Dear colleague,

The zero-field splitting that you fit to the spectrum of an axial two-electron triplet is, to leading order and under the premises below, the sum $D=D_{SS}+D_{SO}$ of a spin-spin and a spin-orbit term:

$$D_{SS}=\frac34\,\frac{\mu_0}{4\pi}\,g_e^2\mu_B^2\left\langle\frac{r^2-3z^2}{r^5}\right\rangle,\qquad D_{SO}=\frac{\lambda}{2}\,(g_\parallel-g_\perp).\tag{1}$$

I derive both terms twice, first by operator algebra and perturbation theory, then from the energies of explicit states. The numbers refer to two model centres in a gate oxide.

## Conventions

Angular momenta are in units of $\hbar$. An electron has the spin moment $-g_e\mu_B\mathbf s$, with $g_e$ = 2.0023, and I abbreviate $C=(\mu_0/4\pi)g_e^2\mu_B^2$. The separation of the electrons is $\mathbf r=\mathbf r_1-\mathbf r_2$, and $z$ is its component along the symmetry axis, which is at least threefold. The triplet spin functions, with $\mathbf S=\mathbf s_1+\mathbf s_2$ and projection $M$, are symmetric under exchange. The spatial function $\Phi$ is therefore antisymmetric, and angular brackets denote the average over $|\Phi|^2$.

Your fitting parameters are defined by the spin Hamiltonian

$$H_S=D\left(S_z^2-\tfrac23\right)+\mu_B\left[g_\parallel B_zS_z+g_\perp(B_xS_x+B_yS_y)\right].\tag{2}$$

Thus $D$ is the energy of $M=\pm1$ minus that of $M=0$. An axial term $\sum_{ab}D_{ab}S_aS_b$ gives $D=D_{zz}-D_{xx}$, which equals $\tfrac32D_{zz}$ if the tensor is traceless.

The spin-orbit operator is $\lambda\,\mathbf L\cdot\mathbf S$, acting within one term of fixed $L$ and $S=1$; $\lambda$ is the constant of that term. The crystal field splits the term into orbital states, which supply the same-spin excitations. The Zeeman operator is $\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S)$. I take the spin-spin interaction to first order and drop its products with $\lambda$, so that the two contributions add.

## First derivation: effective operators

### The spin-spin term

Two point moments interact through a contact term, proportional to $\delta(\mathbf r)\,\mathbf s_1\cdot\mathbf s_2$, and through the dipolar term

$$H_{SS}=C\sum_{ab}T_{ab}\,s_{1a}s_{2b},\qquad T_{ab}=\frac{r^2\delta_{ab}-3r_ar_b}{r^5}.$$

The contact term has zero average, because an antisymmetric $\Phi$ vanishes at $\mathbf r=0$.

To express $H_{SS}$ through the total spin, use the relation $s_as_b+s_bs_a=\tfrac12\delta_{ab}$, which holds for each electron. It gives

$$S_aS_b+S_bS_a=\delta_{ab}+2\,(s_{1a}s_{2b}+s_{1b}s_{2a}).$$

Multiply by $T_{ab}$ and sum. The tensor is traceless, so $\delta_{ab}$ drops out, and it is symmetric, so the two products on each side contribute equally:

$$\sum_{ab}T_{ab}\,s_{1a}s_{2b}=\frac12\sum_{ab}T_{ab}\,S_aS_b .$$

First-order perturbation theory replaces $T_{ab}$ by its average over $|\Phi|^2$. The result is a traceless tensor and its axial parameter,

$$D^{SS}_{ab}=\frac C2\,\langle T_{ab}\rangle,\qquad D_{SS}=\frac32D^{SS}_{zz}=\frac{3C}{4}\left\langle\frac{r^2-3z^2}{r^5}\right\rangle .\tag{3}$$

This is the first half of (1).

Now let the electrons occupy two orbitals centred on the axis a distance $R$ apart, and let the orbitals shrink to points. Then $\mathbf r\to\pm R\hat{\mathbf z}$ and $T_{zz}\to-2/R^3$, so that

$$D_{SS}\to-\frac{3C}{2R^3}.\tag{4}$$

At $R$ = 1 nm, $C/(hR^3)$ is 52.0 MHz and $D_{SS}/h$ is −78.1 MHz. The negative sign places $M=\pm1$ below $M=0$.

### The spin-orbit term

Let the orbital ground state $|0\rangle$ be nondegenerate, with the other crystal-field states $|n\rangle$ at energies $\Delta_n>0$ above it. The spin-free Hamiltonian is real, so these states can be chosen real. Since $\mathbf L$ is Hermitian and purely imaginary, $\langle0|\mathbf L|0\rangle=0$.

Write the perturbation as

$$V=\mathbf L\cdot(\lambda\mathbf S+\mu_B\mathbf B)+g_e\mu_B\,\mathbf B\cdot\mathbf S .$$

The last term survives in first order and has no elements between different orbital states. The first term acts in second order, where it gives the spin operator

$$H^{(2)}=-\sum_{ab}\Lambda_{ab}\,(\lambda S_a+\mu_BB_a)(\lambda S_b+\mu_BB_b),\qquad \Lambda_{ab}=\sum_{n\ne0}\frac{\langle0|L_a|n\rangle\langle n|L_b|0\rangle}{\Delta_n}.$$

Each numerator is a product of two imaginary numbers, so the Hermitian response tensor $\Lambda$ is real and symmetric.

Expand the product. The part quadratic in $\mathbf B$ shifts the three sublevels alike. The part quadratic in $\mathbf S$ is a zero-field tensor, and the two cross terms correct the $g$ tensor:

$$D^{SO}_{ab}=-\lambda^2\Lambda_{ab},\qquad g_{ab}=g_e\delta_{ab}-2\lambda\Lambda_{ab}.\tag{5}$$

Eliminating $\Lambda$ gives $D^{SO}_{ab}=\tfrac\lambda2(g_{ab}-g_e\delta_{ab})$. In the difference of the $zz$ and $xx$ components $g_e$ cancels, leaving $D_{SO}=\tfrac\lambda2(g_\parallel-g_\perp)$. This is the second half of (1).

## Second derivation: energies of explicit states

### The spin-spin term from the field equations

Start from magnetostatics in Fourier space. For a point moment $\boldsymbol\mu$ at the origin, $\nabla\times\mathbf H=0$ makes $\mathbf H(\mathbf k)$ parallel to $\mathbf k$. The condition $\nabla\cdot\mathbf B=0$, with $\mathbf B(\mathbf k)=\mu_0[\mathbf H(\mathbf k)+\boldsymbol\mu]$, then fixes

$$\mathbf B(\mathbf k)=\mu_0\left[\boldsymbol\mu-\hat{\mathbf k}\,(\hat{\mathbf k}\cdot\boldsymbol\mu)\right].$$

The energy of one moment in the field of the other is $-\boldsymbol\mu_1\cdot\mathbf B_2$. Averaged over $|\Phi|^2$ it becomes

$$W=-4\pi C\int\frac{d^3k}{(2\pi)^3}\,F(\mathbf k)\,K,\qquad K=\mathbf s_1\cdot\mathbf s_2-(\mathbf s_1\cdot\hat{\mathbf k})(\mathbf s_2\cdot\hat{\mathbf k}),$$

where $F(\mathbf k)=\langle e^{i\mathbf k\cdot\mathbf r}\rangle$ is the form factor of the pair.

The operator $K$ changes $M$ by at most 2, so a threefold or higher axis removes the off-diagonal elements of $W$. The level shifts are then the expectation values in the three spin states. Let $\vartheta_k$ be the polar angle of $\mathbf k$.

- In $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$ the product $s_{1z}s_{2z}$ has the mean $\tfrac14$ and the other products have zero mean. Hence $K$ has the mean $\tfrac14\sin^2\vartheta_k$.
- In $(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$ the $xx$, $yy$ and $zz$ products have the means $\tfrac14$, $\tfrac14$ and $-\tfrac14$, and the mixed products have zero mean. Hence $K$ has the mean $\tfrac12\cos^2\vartheta_k$.

The first mean minus the second is $-\tfrac12P_2(\cos\vartheta_k)$, with $P_2(w)=(3w^2-1)/2$. Therefore

$$D_{SS}=2\pi C\int\frac{d^3k}{(2\pi)^3}\,F(\mathbf k)\,P_2(\cos\vartheta_k).\tag{6}$$

The expansion of a plane wave in spherical waves gives the angular integral

$$\int d\Omega_k\,e^{i\mathbf k\cdot\mathbf r}P_2(\cos\vartheta_k)=-4\pi\,j_2(kr)\,P_2(z/r).$$

For the radial integral put $t=kr$, use $t^2j_2(t)=(3/t-t)\sin t-3\cos t$, and insert a convergence factor:

$$\int_0^\infty e^{-\eta t}\,t^2j_2(t)\,dt=3\arctan\frac1\eta-\frac{3\eta}{1+\eta^2}-\frac{2\eta}{(1+\eta^2)^2}\;\to\;\frac{3\pi}{2}\quad(\eta\to0^+).$$

This expression is bounded in $\eta$. For a smooth antisymmetric $\Phi$ the density vanishes at least as $r^2$, so $\langle r^{-3}\rangle$ is finite and the limit may be taken inside the average. Collecting the factors,

$$D_{SS}=\frac{2\pi C}{8\pi^3}\,(-4\pi)\,\frac{3\pi}{2}\left\langle\frac{P_2(z/r)}{r^3}\right\rangle=-\frac{3C}{2}\left\langle\frac{P_2(z/r)}{r^3}\right\rangle .$$

Since $-2P_2(z/r)=(r^2-3z^2)/r^2$, this is the first half of (1) again.

### The approach to point dipoles

As a model of two electrons trapped in a gate oxide, take Gaussian orbitals centred at $\pm R\hat{\mathbf z}/2$, each with a density of standard deviation $\sigma$ along every axis. Their antisymmetrised product is a centre-of-mass Gaussian times

$$e^{-|\mathbf r-R\hat{\mathbf z}|^2/8\sigma^2}-e^{-|\mathbf r+R\hat{\mathbf z}|^2/8\sigma^2}.$$

Squaring, normalising and transforming gives, with $u=R/2\sigma$,

$$F(\mathbf k)=e^{-\sigma^2k^2}\,\frac{\cos k_zR-e^{-u^2}}{1-e^{-u^2}}.$$

The second term of the numerator is isotropic and drops out of (6). The first leaves

$$D_{SS}=-\frac{C}{\pi(1-e^{-u^2})}\int_0^\infty k^2j_2(kR)\,e^{-\sigma^2k^2}\,dk .$$

Now use $k^2j_2(kR)=R^2(R^{-1}\partial_R)^2j_0(kR)$ and $\int_0^\infty j_0(kR)\,e^{-\sigma^2k^2}dk=(\pi/2R)\operatorname{erf}u$. The two differentiations give

$$D_{SS}=-\frac{3C}{2R^3}\,f(u),\qquad f(u)=\frac{\operatorname{erf}u-\dfrac{2u}{\sqrt\pi}\left(1+\dfrac{2u^2}{3}\right)e^{-u^2}}{1-e^{-u^2}}.\tag{7}$$

As $\sigma/R\to0$, $f\to1$ and (4) is recovered. At $R$ = 1 nm, assumed widths $\sigma$ of 0.15 nm and 0.25 nm give $D_{SS}/h$ = −78.0 MHz and −67.1 MHz. If you converted the second value into a distance with (4), you would assign this model pair a separation of 1.05 nm.

The splitting of the Gaussian pair follows the point-dipole law at large separation, but levels off as the orbitals overlap, while the magnitude of (4) keeps growing as $R^{-3}$. The plot shows $-D_{SS}/h$ against $R$ on logarithmic axes, from (4) and from (7) with $\sigma$ held at 0.15 nm and at 0.25 nm. The wider orbitals leave the point-dipole line at the larger separation, and for both widths a distance obtained from (4) is too long.

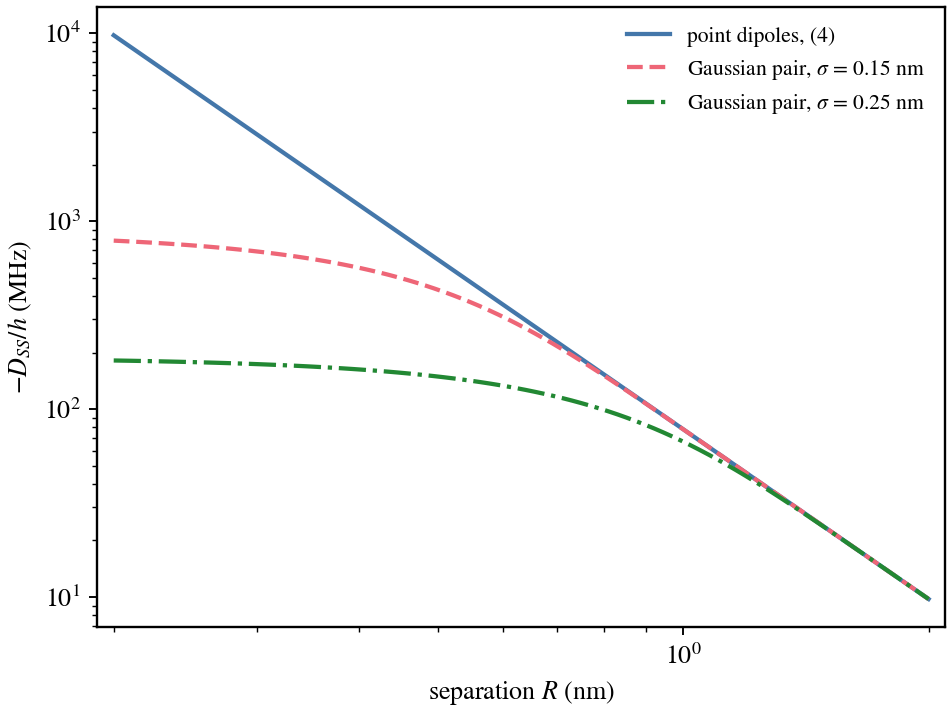

### The spin-orbit term by diagonalisation

Take a term with $L=1$ in an axial crystal field:

$$H=\Delta L_z^2+\lambda\,\mathbf L\cdot\mathbf S,\qquad \Delta>|\lambda| .$$

Label the states $|m,M\rangle$, with $m$ the orbital projection, and choose phases so that the nonzero elements of $L_\pm$ and $S_\pm$ equal $\sqrt2$. Since $\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+)$, the sum $m+M$ is conserved.

The state $|0,1\rangle$ mixes with $|1,0\rangle$, and $|0,-1\rangle$ mixes in the same way with $|{-1},0\rangle$. The state $|0,0\rangle$ mixes with $|q\rangle=(|1,-1\rangle+|{-1},1\rangle)/\sqrt2$. The blocks are

$$H_{\pm1}=\begin{pmatrix}0&\lambda\\ \lambda&\Delta\end{pmatrix},\qquad H_0=\begin{pmatrix}0&\sqrt2\lambda\\ \sqrt2\lambda&\Delta-\lambda\end{pmatrix}.$$

Their lower eigenvalues are

$$E_1=\tfrac12\left[\Delta-\sqrt{\Delta^2+4\lambda^2}\right],\qquad E_0=\tfrac12\left[\Delta-\lambda-\sqrt{(\Delta-\lambda)^2+8\lambda^2}\right],\tag{8}$$

and $D_{SO}=E_1-E_0$. The eigenvectors are

$$\psi_1=\cos\alpha\,|0,1\rangle-\sin\alpha\,|1,0\rangle,\qquad \psi_0=\cos\beta\,|0,0\rangle-\sin\beta\,|q\rangle,$$

where $\tan2\alpha=2\lambda/\Delta$ and $\tan2\beta=2\sqrt2\lambda/(\Delta-\lambda)$, both angles vanishing with $\lambda$.

To obtain the $g$ values, match the Zeeman matrix elements in these states to those of (2):

$$g_\parallel=\langle\psi_1|L_z+g_eS_z|\psi_1\rangle,\qquad g_\perp=\sqrt2\,\langle\psi_1|L_x+g_eS_x|\psi_0\rangle .$$

The operator $L_x+g_eS_x$ connects $|0,0\rangle$ to $|0,1\rangle$ and $|1,0\rangle$ with the elements $g_e/\sqrt2$ and $1/\sqrt2$. It connects $|q\rangle$ to the same two states with $1/2$ and $g_e/2$. Hence

$$\begin{aligned}g_\parallel&=g_e-(g_e-1)\sin^2\alpha,\\ g_\perp&=(g_e\cos\alpha-\sin\alpha)\cos\beta-\frac{(\cos\alpha-g_e\sin\alpha)\sin\beta}{\sqrt2}.\end{aligned}\tag{9}$$

Expand in $\xi=\lambda/\Delta$, using $\alpha=\xi+O(\xi^3)$ and $\beta=\sqrt2\,(\xi+\xi^2)+O(\xi^3)$:

$$\begin{aligned}D_{SO}&=\Delta\left[\xi^2+2\xi^3+O(\xi^4)\right],\\ g_\parallel&=g_e-(g_e-1)\,\xi^2+O(\xi^3),\\ g_\perp&=g_e-2\xi-\left(1+\tfrac12g_e\right)\xi^2+O(\xi^3).\end{aligned}$$

The anisotropy is $g_\parallel-g_\perp=2\xi+(2-\tfrac12g_e)\,\xi^2+O(\xi^3)$, and comparison with the first line gives

$$D_{SO}=\frac\lambda2\,(g_\parallel-g_\perp)+\left(1+\frac{g_e}{4}\right)\frac{\lambda^3}{\Delta^2}+O\!\left(\frac{\lambda^4}{\Delta^3}\right).\tag{10}$$

This is the second half of (1), together with its first correction.

For this Hamiltonian the first derivation has $\Lambda_{zz}=0$ and $\Lambda_{xx}=1/\Delta$. The table compares the routes for a model impurity centre in the oxide, with the assumed values $\lambda$ = 10 meV and $\Delta$ = 1 eV.

| Quantity | Second order, (5) | Diagonalisation, (8) and (9) |
|---|---|---|
| $g_\parallel$ | 2.00232 | 2.00222 |
| $g_\perp$ | 1.98232 | 1.98212 |
| $D_{SO}/h$ in GHz | 24.18 | 24.66 |
| $\lambda(g_\parallel-g_\perp)/2h$ in GHz | 24.18 | 24.30 |

The last two entries of the right-hand column differ by 0.36 GHz, and the cubic term of (10) amounts to 0.36 GHz.

## What each route assumes

**Both routes** assume fixed nuclei, an orbitally nondegenerate triplet and point electrons with the free-electron spin moment. They evaluate the spin-spin energy with a spatial function unperturbed by spin-orbit coupling. The limit (4) requires in addition that the orbitals be small compared with their separation; for the Gaussian pair, (7) measures the departure from it.

**The first route** takes the real-space dipolar operator as given and uses the algebra of two spins $\tfrac12$. Its spin-orbit part allows any $L$ and any crystal field with a nondegenerate ground state, but requires the matrix elements of $V$ to be small compared with every $\Delta_n$. Axial symmetry enters at the last step, so the tensors in (3) and (5) also hold for a rhombic centre. The elimination of $\Lambda$ rests on a single $\lambda$ for all excitations, and on the same operator $\mathbf L$ appearing in the spin-orbit and Zeeman terms.

**The second route** uses axial symmetry from the start, to identify the eigenstates. Its spin-spin part needs the magnetostatic field equations and a smooth $\Phi$. Its spin-orbit part is restricted to $L=1$ with $m=0$ lowest and to the Zeeman operator projected on the three lowest states. Within that model (8) and (9) contain all orders in $\lambda$, and small $\lambda/\Delta$ is needed for the expansion that leads to (10).

**Neither route** includes excited states of different spin. To see what that premise means for your data, let a singlet at an energy $\Delta_s$ above the triplet couple to $M=0$ alone, through a real spin-orbit element $v$. The block has the form of $H_{\pm1}$, with the lower eigenvalue

$$\tfrac12\left[\Delta_s-\sqrt{\Delta_s^2+4v^2}\right]=-\frac{v^2}{\Delta_s}+O\!\left(\frac{v^4}{\Delta_s^3}\right).$$

The level $M=0$ falls, and $D$ gains $v^2/\Delta_s$. The Zeeman operator conserves total spin and has no element between singlet and triplet, so the $g$ values do not change at first order in $v$. If this is the only coupling of your triplet to a singlet, and the triplet belongs to one term of fixed $L$ with a single $\lambda$, subtracting $\tfrac\lambda2(g_\parallel-g_\perp)$ from the measured $D$ leaves $D_{SS}+v^2/\Delta_s$ plus higher-order terms such as the cubic term of (10).